# Threshold energy for band-gap impact ionisation: limits and scaling

A hot carrier promotes an electron across the gap $E_g$. It ends as one of three carriers: two of its own kind and one of the opposite kind. How much kinetic energy must it start with?

**Premises.** Both band edges lie at the same wavevector, taken as zero. Bands are isotropic and parabolic at all energies used. Energy and crystal momentum are conserved among the carriers alone, with no phonon, reciprocal lattice vector or field contribution. Kinetic energies are counted from the carrier's own band edge (downwards for holes), and hole masses are positive. The initiating kind has mass $m_1$, the opposite kind $m_2$.

## Step 1: dimensions

**Predict:** how can the threshold $E_{th}$ depend on $E_g$, $m_1$ and $m_2$?

With momentum $p=\hbar k$ and energy $p^2/2m$, the conservation laws contain no separate $\hbar$. Four quantities with two independent dimensions, energy and mass, leave two dimensionless groups:

$$E_{th}=E_g\,f(r),\qquad r=\frac{m_2}{m_1}.$$

At fixed masses the threshold is therefore proportional to the gap.

## Step 2: the function $f$

**Predict:** for a given total momentum $p$, which final velocities cost the least energy?

Let $M=2m_1+m_2$ and $\mathbf V=\mathbf p/M$. Splitting off the centre-of-mass motion gives

$$\sum_j \tfrac12 m_j v_j^2=\frac{p^2}{2M}+\sum_j\tfrac12 m_j|\mathbf v_j-\mathbf V|^2 .$$

The last sum is smallest, zero, when all three group velocities equal $\mathbf V$. It can also take any positive value, so the process is allowed whenever

$$\frac{p^2}{2m_1}\ge E_g+\frac{p^2}{2M}.$$

With $E=p^2/2m_1$ this reads $E(1-m_1/M)\ge E_g$. Equality gives

$$E_{th}=E_g\,\frac{2m_1+m_2}{m_1+m_2},\qquad f(r)=\frac{2+r}{1+r}=1+\frac1{1+r}.$$

For an initiating electron, $m_1=m_e$ and $m_2=m_h$:

$$E_{th}^{(e)}=E_g\,\frac{m_h+2m_e}{m_h+m_e}.$$

For an initiating hole, exchange the masses.

## Step 3: the two ends

**Predict:** what happens when the opposite carrier is very heavy, and when it is very light?

*Heavy, $r\gg1$.* It takes up the momentum at vanishing kinetic cost, so $f\to1$. Expanding in $1/r$,

$$f=1+\frac1r-\frac1{r^2}+\dots$$

*Light, $r\ll1$.* It carries vanishing momentum. The two like carriers share $p$ equally and keep half the initial energy, so $E_{th}/2=E_g$ and $f\to2$. Expanding in $r$,

$$f=2-r+r^2-\dots$$

Varying one parameter with the others fixed gives:

| Parameter | Small | Large |
|---|---|---|
| $E_g$ | $E_{th}\propto E_g$ | $E_{th}\propto E_g$ |
| $m_1$ | $E_g(1+m_1/m_2)$ | $E_g(2-m_2/m_1)$ |
| $m_2$ | $E_g(2-m_2/m_1)$ | $E_g(1+m_1/m_2)$ |

The gap row has no correction term, because the proportionality holds at every $E_g$.

## Step 4: the crossover

**Predict:** at which mass ratio does one regime give way to the other?

The excess $f-1=1/(1+r)$ has the asymptotes $1$ and $1/r$, which meet at $r=1$. There $f=3/2$. On a logarithmic scale,

$$f=\frac32-\frac12\tanh\!\left(\frac{\ln r}{2}\right),$$

so the change is steepest at $r=1$, with slope $df/d\ln r=-1/4$. The threshold lies within $E_g/10$ of a limit when $r\ge9$ or $r\le1/9$.

Step 4 is illustrated by plotting the threshold in units of the gap, $E_{th}/E_g=f(r)$, against the mass ratio on a logarithmic axis; no other parameter enters. The curve falls from the light-carrier limit 2 towards the heavy-carrier limit 1 and is steepest midway between them, at $r=1$.

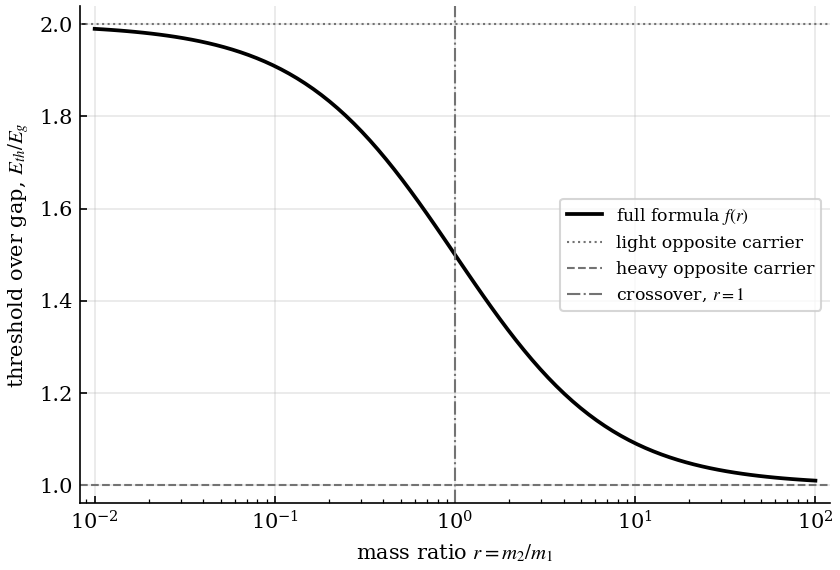

Exchanging the masses turns $r$ into $1/r$, and $f(r)+f(1/r)=3$. Hence

$$E_{th}^{(e)}+E_{th}^{(h)}=3E_g,\qquad E_{th}^{(h)}-E_{th}^{(e)}=E_g\,\frac{m_h-m_e}{m_h+m_e}.$$

The lighter carrier has the lower threshold.

## Step 5: numbers for a GaN model

The compiled gap of wurtzite GaN is 3.44 eV at 300 K (listed by Wing, 2021). The masses are assumed model parameters: $m_e=$ 0.2 $m_0$ and $m_h=$ 1 $m_0$, with $m_0$ the free-electron mass.

**Predict:** which carrier needs more energy, and which expansion suits each?

For the electron $r>1$, so use the heavy end; for the hole $r<1$, so use the light end.

| Quantity | Electron initiates | Hole initiates |
|---|---|---|
| $r$ | 5.00 | 0.200 |
| First-order threshold (eV) | 4.13 | 6.19 |
| Second-order threshold (eV) | 3.99 | 6.33 |
| Full formula (eV) | 4.01 | 6.31 |

In each column the first two estimates bracket the full result. Both ratios lie between $1/9$ and $9$, inside the crossover region. In this model the hole needs 2.29 eV more than the electron.

**Check yourself:** what would equal masses give at the same gap? Both thresholds become $3E_g/2=$ 5.16 eV.